Dear colleague,

One number, g, sets the strength of the feedback that holds a diffusion Monte Carlo (DMC) population near its target. In the model defined below, the loop is stable for g > 1/2, and for large g it forgets a disturbance in about g steps. Raising g beyond 1 quiets the reference energy at the cost of wider swings in the population, and an error in the energy estimate displaces the population instead of driving it away.

THE LOOP AND ITS EQUATION

I use atomic units, so energies are in hartree and the imaginary-time step τ > 0 is in inverse hartree. For H₂ with fixed nuclei, a walker is one set of positions of the two electrons. In each step a walker moves and is then replaced by a random whole number of copies, with mean exp[−τ(E_L − E_T)]. Here E_L = (Hψ)/ψ is the local energy of the trial function ψ at the walker's position, H is the Hamiltonian, and E_T is the reference energy, which we are free to set. Raising E_T multiplies the mean number of copies of every walker by the same factor, so E_T controls the population.

Let N(n) be the number of walkers after n steps, N₀ the target, and x(n) = ln[N(n)/N₀]. Before each step we set

  E_T(n) = E_best − x(n)/(gτ),   (1)

where E_best is a fixed estimate of the energy and g > 0 is a pure number. I define the growth energy E_G(n) of the step by

  N(n+1) = N(n) exp[τ(E_T(n) − E_G(n))].   (2)

The model consists in treating N as a continuous positive variable and writing

  E_G(n) = E₀ − ξ(n)/τ.

The constant E₀ is the mean growth energy. The noise ξ(n) stands for the random positions of the walkers and the random copying. It has mean zero and variance s² > 0, and its statistics do not depend on the population or on E_T. Angle brackets will denote averages over the noise.

Take the logarithm of (2) and insert (1). The feedback contributes −x(n)/g, with τ cancelling, and we obtain

  x(n+1) = a x(n) + b + ξ(n),   (3)

  a = 1 − 1/g,   b = τ(E_best − E₀).

This equation is linear without any expansion in x, because the feedback (1) is logarithmic in N.

I call the loop stable if x settles into stationary statistics that do not depend on its start. For white noise, meaning noise uncorrelated from step to step, the result to be proved is that the loop is stable for g > 1/2 and unstable otherwise. In the stable range the relaxation time n_r in steps, the stationary variance σ² and the stationary mean μ of x are

  n_r = −1/ln|1 − 1/g|,   (4a)

  σ² = s²g²/(2g − 1),   (4b)

  μ = gτ(E_best − E₀).   (4c)

FIRST ROUTE: FOLLOW A RUN STEP BY STEP

Take x(0) to be a given number, and let ⟨ξ(n)ξ(m)⟩ = 0 for n ≠ m. Two applications of (3) give

  x(1) = a x(0) + b + ξ(0),

  x(2) = a² x(0) + a[b + ξ(0)] + [b + ξ(1)].

The general term is

  x(n) = aⁿ x(0) + Σⱼ aʲ [b + ξ(n−1−j)],   (5)

with j running from 0 to n − 1. You can confirm it by induction: multiplying by a raises every power by one, and adding b + ξ(n) supplies the new term with j = 0. A kick received j steps before the latest one thus survives with weight aʲ.

Averaging (5) removes the noise. The geometric sum is Σⱼ aʲ = (1 − aⁿ)/(1 − a) = g(1 − aⁿ), so

  ⟨x(n)⟩ = gb + aⁿ [x(0) − gb].   (6)

Subtracting this mean from (5) leaves the sum over the noise. Its mean square is a double sum, in which the terms with j ≠ k vanish for white noise:

  Var x(n) = Σⱼ Σₖ aʲ aᵏ ⟨ξ(n−1−j) ξ(n−1−k)⟩
           = s² Σⱼ a²ʲ
           = s² (1 − a²ⁿ)/(1 − a²).   (7)

The last form holds for a² ≠ 1; for a² = 1 the sum is n s².

Both (6) and (7) have finite limits independent of x(0) when |a| < 1, and (7) grows without bound when |a| ≥ 1. Since g is positive, a is below 1, and the remaining condition a > −1 reads 1/g < 2, or g > 1/2. The sign and size of a divide the behaviour into five cases.

For g > 1, each step removes the fraction 1/g of the mean deviation, which decays without changing sign.

For g = 1, we have a = 0, and one step erases the starting value.

For 1/2 < g < 1, the correction overshoots, and the mean deviation alternates in sign while it shrinks.

For g = 1/2, the mean deviation alternates with constant size, and the variance grows as n s².

For g < 1/2, each overshoot exceeds the deviation that caused it, and the variance grows exponentially.

In the stable range aⁿ tends to zero, so (6) tends to gb = gτ(E_best − E₀), which is (4c). For the variance we need

  1 − a² = (1 − a)(1 + a) = (1/g)(2 − 1/g) = (2g − 1)/g².

The limit s²/(1 − a²) of (7) is then s²g²/(2g − 1), which is (4b).

By (6), the size of the mean deviation falls as |a|ⁿ. Writing this as exp(−n/n_r) gives (4a), with n_r = 0 understood at g = 1. For g > 1 the rate 1/n_r = ln[g/(g − 1)] is the integral of 1/u from u = g − 1 to u = g. The interval has unit length, so the integral lies between 1/g and 1/(g − 1), and

  g − 1 < n_r < g.   (8)

This is the meaning of "about g steps". It does not extend to the overshooting range, where n_r diverges as g approaches 1/2 from above.

The same solution gives the memory of the stationary fluctuations. Restart (5) at step n: then x(n+m) is aᵐ x(n) plus a constant plus later noise, and that noise is uncorrelated with x(n). In the stationary state the covariance at a lag of m ≥ 0 steps is therefore

  Cov[x(n), x(n+m)] = σ² aᵐ.   (9)

SECOND ROUTE: FIND THE STATIONARY DENSITY AND ITS MODES

Now start afresh from (3), using none of (5) to (9), and ask how one step transforms the probability density Pₙ(x). For this route I take the ξ(n) to be independent Gaussian variables, also independent of the start. The probability density for a step from x to y is then

  K(y|x) = (2πs²)^(−1/2) exp[−(y − ax − b)²/(2s²)],

and the density evolves by

  Pₙ₊₁(y) = ∫ K(y|x) Pₙ(x) dx,   (10)

where this and the following integrals run over the whole real line.

We look for a function W that satisfies detailed balance,

  K(y|x) W(x) = K(x|y) W(y).   (11)

Such a function is unchanged by (10): integrate (11) over x, and note that K(x|y) integrates to one. To find W, form the ratio of the forward and backward steps:

  ln[K(y|x)/K(x|y)] = [(x − ay − b)² − (y − ax − b)²]/(2s²).

The difference of squares factorises as

  (1 + a)(x − y) [(1 − a)(x + y) − 2b].

With c = b/(1 − a), this equals

  (1 − a²) [(x − c)² − (y − c)²].

The ratio has separated into a function of x and the same function of y, so (11) is solved by

  W(x) = C exp[−(1 − a²)(x − c)²/(2s²)],   (12)

with C a constant. This can be normalised when 1 − a² = (2g − 1)/g² is positive, that is, for g > 1/2. It is then a Gaussian whose mean and variance we read off:

  μ = c = gτ(E_best − E₀),

  σ² = s²/(1 − a²) = s²g²/(2g − 1).

These are (4c) and (4b).

To finish the stability condition we must exclude any other stationary density for g ≤ 1/2, where a ≤ −1. Suppose one existed, and let φ(q) = ⟨exp(iqx)⟩ be its characteristic function. Like that of any probability density, φ is continuous, with φ(0) = 1, |φ(q)| ≤ 1 and |φ(−q)| = |φ(q)|. The Fourier transform of (10) would require

  |φ(q)| = exp(−s²q²/2) |φ(aq)|.   (13)

For a = −1 this forces φ(q) = 0 at every q ≠ 0, which contradicts continuity at q = 0. For |a| > 1, replacing q by q/a in (13) shows that |φ(q)| ≥ |φ(q/a)|. Repeating the replacement drives the argument to zero and gives |φ(q)| ≥ 1, whereas (13) gives |φ(q)| < 1 for q ≠ 0. So there is no stationary density for g ≤ 1/2.

For g > 1/2 the approach to W follows from the eigenvalues of the step. In the scaled variable z = (x − μ)/σ, one step takes z to

  z′ = a z + √(1 − a²) η,

where η is a Gaussian variable of mean zero and variance one. Define the Hermite polynomials hₖ by

  exp(tz − t²/2) = Σₖ hₖ(z) tᵏ/k!,   k = 0, 1, 2, …,

so that h₀ = 1, h₁ = z and h₂ = z² − 1. They form a complete orthogonal set under the normalised weight W, and the mean of hₖ² is k!.

Average the generating function over one step at fixed z. The Gaussian integral ⟨exp(uη)⟩ = exp(u²/2) gives

  ⟨exp(tz′ − t²/2)⟩ = exp[taz + t²(1 − a²)/2 − t²/2]
                    = exp[(at)z − (at)²/2].

The step has replaced t by at. Comparing powers of t, we find that the average of hₖ(z′) is aᵏ hₖ(z). Detailed balance carries this over to densities:

  ∫ K(y|x) W(x) hₖ(z(x)) dx = W(y) ∫ K(x|y) hₖ(z(x)) dx
                            = aᵏ W(y) hₖ(z(y)).

Thus W hₖ is an eigenfunction of (10) with eigenvalue aᵏ.

Measure the distance from the stationary density by Dₙ = ∫ (Pₙ − W)²/W dx, and suppose D₀ is finite. By completeness we can expand P₀/W in the hₖ with coefficients cₖ, and normalisation fixes c₀ = 1. After n steps,

  Pₙ(x) = W(x) [1 + Σₖ cₖ aᵏⁿ hₖ(z)],   (14)

where the sum now starts at k = 1. Orthogonality gives

  Dₙ = Σₖ k! cₖ² a²ᵏⁿ ≤ a²ⁿ D₀.

Every such density therefore converges to W, which proves stability for g > 1/2. The slowest decaying mode is k = 1, which describes a displacement of the centre. It shrinks by the factor |a| per step, so its relaxation time is −1/ln|a|, which is (4a). The mode k = 2 relaxes in half that time, in agreement with the factor a²ⁿ that the first route found in (7).

WHAT EACH ROUTE ASSUMES

Both routes assume equation (3). That means fixed g, τ and E_best, no cap on E_T or on N, a population that does not die out, and additive noise whose statistics are independent of x. Both take E₀ and s as given, so neither determines them from the Hamiltonian.

Both also assume that (1) acts on the current population at every step. You can see that this matters by delaying the feedback by one step. A deviation then obeys x(n+1) = x(n) − x(n−1)/g, and the trial solution λⁿ gives λ² − λ + 1/g = 0. For g ≥ 4 both roots are real and lie between 0 and 1. For g < 4 they are complex conjugates with |λ|² = 1/g. With this delay the threshold moves from 1/2 to 1.

The first route assumes that the noise has zero mean, constant finite variance and no correlation between steps. It makes no assumption about the shape of the noise distribution, so (4a) to (4c) hold for non-Gaussian noise too. It establishes stability for the mean and the variance, and it does not give the shape of the distribution of x.

Whiteness entered the first route in (7) and (9), but not in (6). The offset and the relaxation time of the mean therefore survive if the noise is correlated, while the variance changes. Suppose ⟨ξ(n)ξ(n+m)⟩ = s²ρᵐ for m ≥ 0, with 0 ≤ ρ < 1. As n grows, the diagonal terms of the double sum in (7) still add up to σ², and the terms with |j − k| = m add 2σ²(aρ)ᵐ for each m ≥ 1. Summing over m gives

  Var x = σ² (1 + aρ)/(1 − aρ).   (15)

For g > 1, positive correlation thus makes the variance larger than (4b).

The second route assumes more. Independence of the noise is what lets the density evolve by (10), and its Gaussian form is what makes the ratio of forward and backward steps separate. The expansion (14) also requires a finite starting distance. A sharply fixed start meets that requirement after one step, since its density is then a Gaussian of variance s² ≤ σ², for which the integral defining D converges.

In return, the second route gives the whole distribution and all its relaxation rates. Because x is Gaussian, N = N₀ exp(x) is log-normal, and the Gaussian integral used above yields

  ⟨N⟩ = N₀ exp(μ + σ²/2),

  Var N = ⟨N⟩² [exp(σ²) − 1].   (16)

The Gaussian premise also lets us relate E₀ to the ground-state energy E_gs. I defined E₀ through the mean change of ln N, whereas the mean of N itself contains ⟨exp ξ⟩ = exp(s²/2). At given N(n), the population is multiplied on average by exp[τ(E_T − E₀) + s²/2]. If we add the premise that this factor equals the ground-state projection factor exp[τ(E_T − E_gs)], then

  E₀ = E_gs + s²/(2τ).   (17)

Measured from E_gs, the offset (4c) then reads μ = gτ(E_best − E_gs) − g s²/2.

WHAT FOLLOWS FOR THE REFERENCE ENERGY

Return to white noise and insert (4b) and (4c) into (1). The stationary mean and standard deviation of E_T are

  ⟨E_T⟩ = E_best − μ/(gτ) = E₀,

  σ_T = σ/(gτ) = s/[τ√(2g − 1)].   (18)

The population settles at the offset for which the feedback cancels the error in E_best, so the mean of E_T does not depend on that estimate.

The derivative of g²/(2g − 1) is 2g(g − 1)/(2g − 1)². Hence σ is smallest at g = 1, where it equals s, while σ_T falls steadily as g rises. Above g = 1, a quieter reference energy costs a wider population.

Equations (4b) and (18) set the terms of this trade, and the figure shows them as σ/s and τσ_T/s, which for white noise depend on g alone. Both widths diverge as g falls towards the stability threshold 1/2, so in the overshooting range raising g narrows both. The curves cross at g = 1, the minimum of σ, and then part: for large g, σ/s grows as √(g/2) while τσ_T/s falls as 1/√(2g).

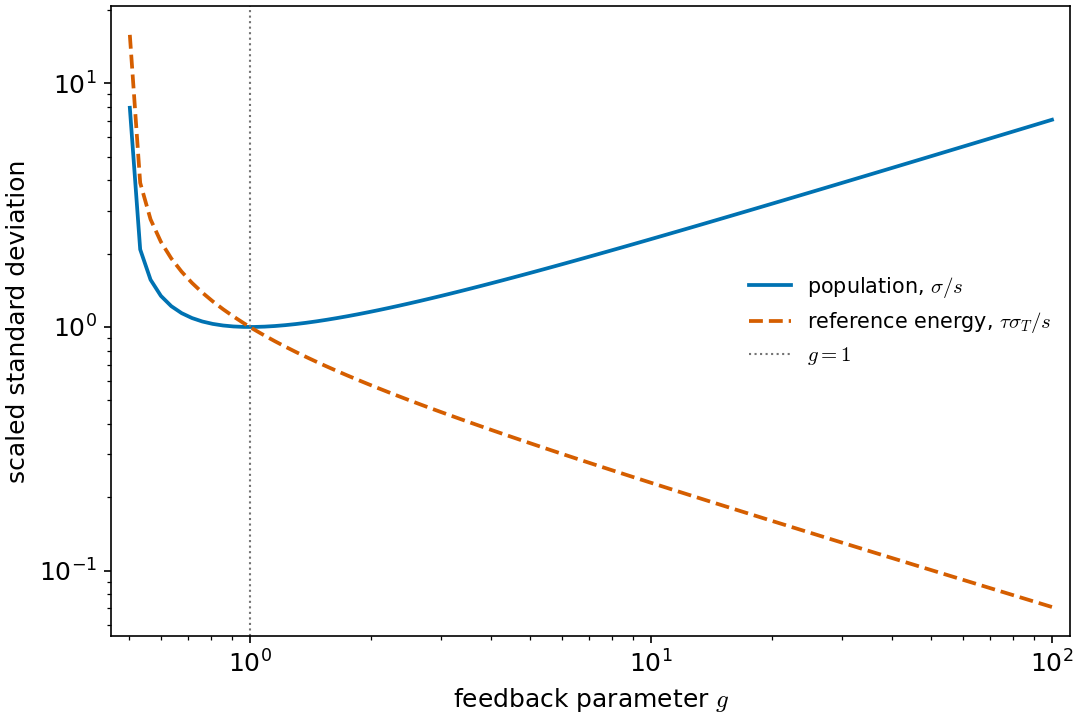

For an average over M successive steps, (9) gives x a variance that approaches (σ²/M)(1 + 2Σₘ aᵐ) at large M, with m running from 1 upward. The second factor is (1 + a)/(1 − a) = 2g − 1, so the variance of the average is s²g²/M. Dividing its square root by gτ, we find that the standard error of the averaged E_T approaches s/(τ√M), whatever stable g you choose.

NUMBERS FOR A MODEL OF AN H₂ RUN

Take N₀ = 500 walkers and g = 100. I assume a time step τ = 0.01 inverse hartree and an error E_best − E₀ = 0.02 hartree. I also assume that walkers reproduce independently, with a variance v = 0.005 in the number of copies per walker per step. The ratio N(n+1)/N(n) then has variance v/N(n). For the model I set s² = v/N₀, which takes the logarithm to first order about a ratio of one and replaces N(n) by its target. This gives s = 0.00316. All the numbers below belong to this model; the energy of the molecule does not enter them, since (3) contains the difference E_best − E₀.

The deviation is multiplied by a = 0.99 in each step, and the relaxation time is n_r = 99.50 steps, within the bounds (8). The offset is μ = 0.0200 and the standard deviation is σ = 0.0224. With Gaussian noise, (16) gives a mean population of 510.2 walkers with a standard deviation of 11.4. The reference energy fluctuates by σ_T = 0.0224 hartree.

If you start with 1000 walkers, (6) brings the mean of x to within σ of μ once n exceeds n_r ln[(x(0) − μ)/σ], which takes 339 steps. Changing g at fixed s, τ and E_best gives the following, with σ_T in hartree:

  g = 0.6: n_r = 2.47, μ = 1.20 × 10⁻⁴, σ = 0.00424, σ_T = 0.707

  g = 10: n_r = 9.49, μ = 0.00200, σ = 0.00725, σ_T = 0.0725

  g = 100: n_r = 99.5, μ = 0.0200, σ = 0.0224, σ_T = 0.0224

  g = 1000: n_r = 999.5, μ = 0.200, σ = 0.0707, σ_T = 0.00707

The first row lies in the overshooting range, and its relaxation time is longer than g.

Over M = 1000000 steps, the large-M formula gives a standard error of 3.16 × 10⁻⁴ hartree for the averaged E_T. The shift s²/(2τ) in (17) is larger, 5.00 × 10⁻⁴ hartree. In this model it equals v/(2τN₀), so it falls with the number of walkers and is unaffected by g or by the length of the run.

Finally, keep g = 100 and the same s, but give the noise an assumed step-to-step correlation ρ = 0.9. By (15) the variance of x is multiplied by 17.3, and its standard deviation becomes 0.0934, while the offset and the relaxation time of the mean keep their values. To infer s from the width of a population record by (4b), you therefore need the noise to be white; you can test this by rebuilding it from the record as ξ(n) = x(n+1) − a x(n) − b, where the constant b drops out of its correlations.

With best wishes,
your colleague in theory